A quantum point contact is a narrow constriction whose conductance climbs in steps as the Fermi level $\mu$ rises. Here it is modelled as a saddle-shaped potential in a 4 T magnetic field, with $\mu$ counted from the saddle point. The conductance $g$, in units of $2q^2/h$, is averaged over the thermal spread of electron energies; $g''$ is the second derivative of the zero-temperature $g$ with respect to energy.

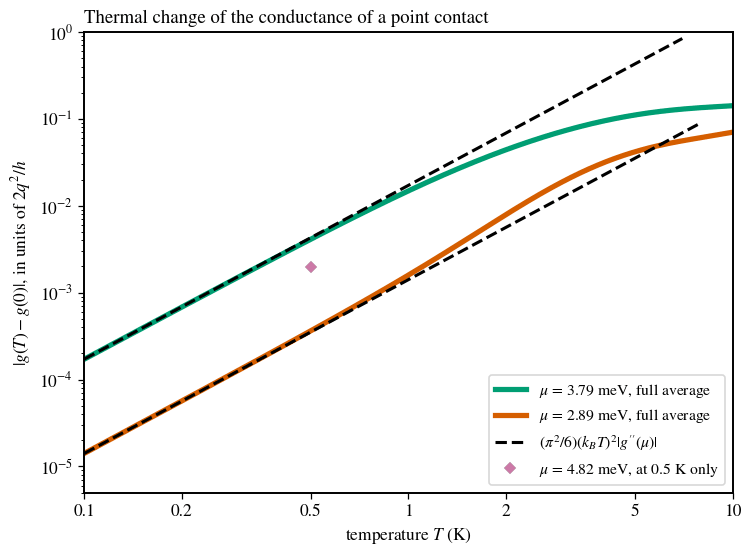

**1. Which power of temperature governs the cold end, and why?**

Follow either dashed line from 0.1 to 1 K and count the decades it climbs: that number is the exponent. The thermal window is symmetric about $\mu$, so a constant slope of $g(E)$ adds as much on one side as it removes on the other. Curvature is the first thing to survive, and it is weighted by the mean square energy spread, proportional to $(k_BT)^2$.

**2. What does the vertical gap between the solid curves at 0.1 K measure?**

The temperature factor is common to both, so the gap is the ratio of their curvatures: about $1.7\times10^{-4}/1.4\times10^{-5}\approx12$. At 2.89 meV the contact sits on the plateau near $g=1$; at 3.79 meV it is on the lower part of the next riser, where $g(E)$ bends upward strongly.

**3. Near 2 K the solid curves leave their dashed lines in opposite directions. Why?**

The window now samples curvature away from $\mu$. The riser's midpoint, where its curvature changes sign, lies at about 4.05 meV. That is only 0.26 meV above the teal curve's Fermi level, while the window's half-width at half-maximum is $1.76\,k_BT\approx0.30$ meV at 2 K. Downward bending beyond the midpoint therefore offsets part of the teal change. From the flat plateau, the orange curve's window instead reaches into the strongly upward-bending foot of the riser, which adds to its change.

Orange meets its dashed line again near 6 K, but with a visibly smaller slope. The values agree there; the scaling law does not.

**4. How cold must the contact at $\mu=4.82$ meV be for its thermal change to fall to $10^{-4}$, and does warming raise or lower $g$?**

Only the diamond is given. At 0.5 K, $k_BT=0.043$ meV, well below the energy scale of a riser, $0.24$ meV, so the law from question 1 can be carried downward. Read the diamond's height $d$ and use

$$T=0.5\ \text{K}\,\sqrt{\frac{10^{-4}}{d}}\approx0.11\ \text{K}.$$

The vertical axis shows a magnitude, so the sign must come from the staircase. At 4.82 meV, $g$ is about 1.96: the riser is rounding off into the plateau at 2 and bends downward. Warming therefore lowers the conductance here, whereas it raises it at both other Fermi levels.

Timing: the run behind this took 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
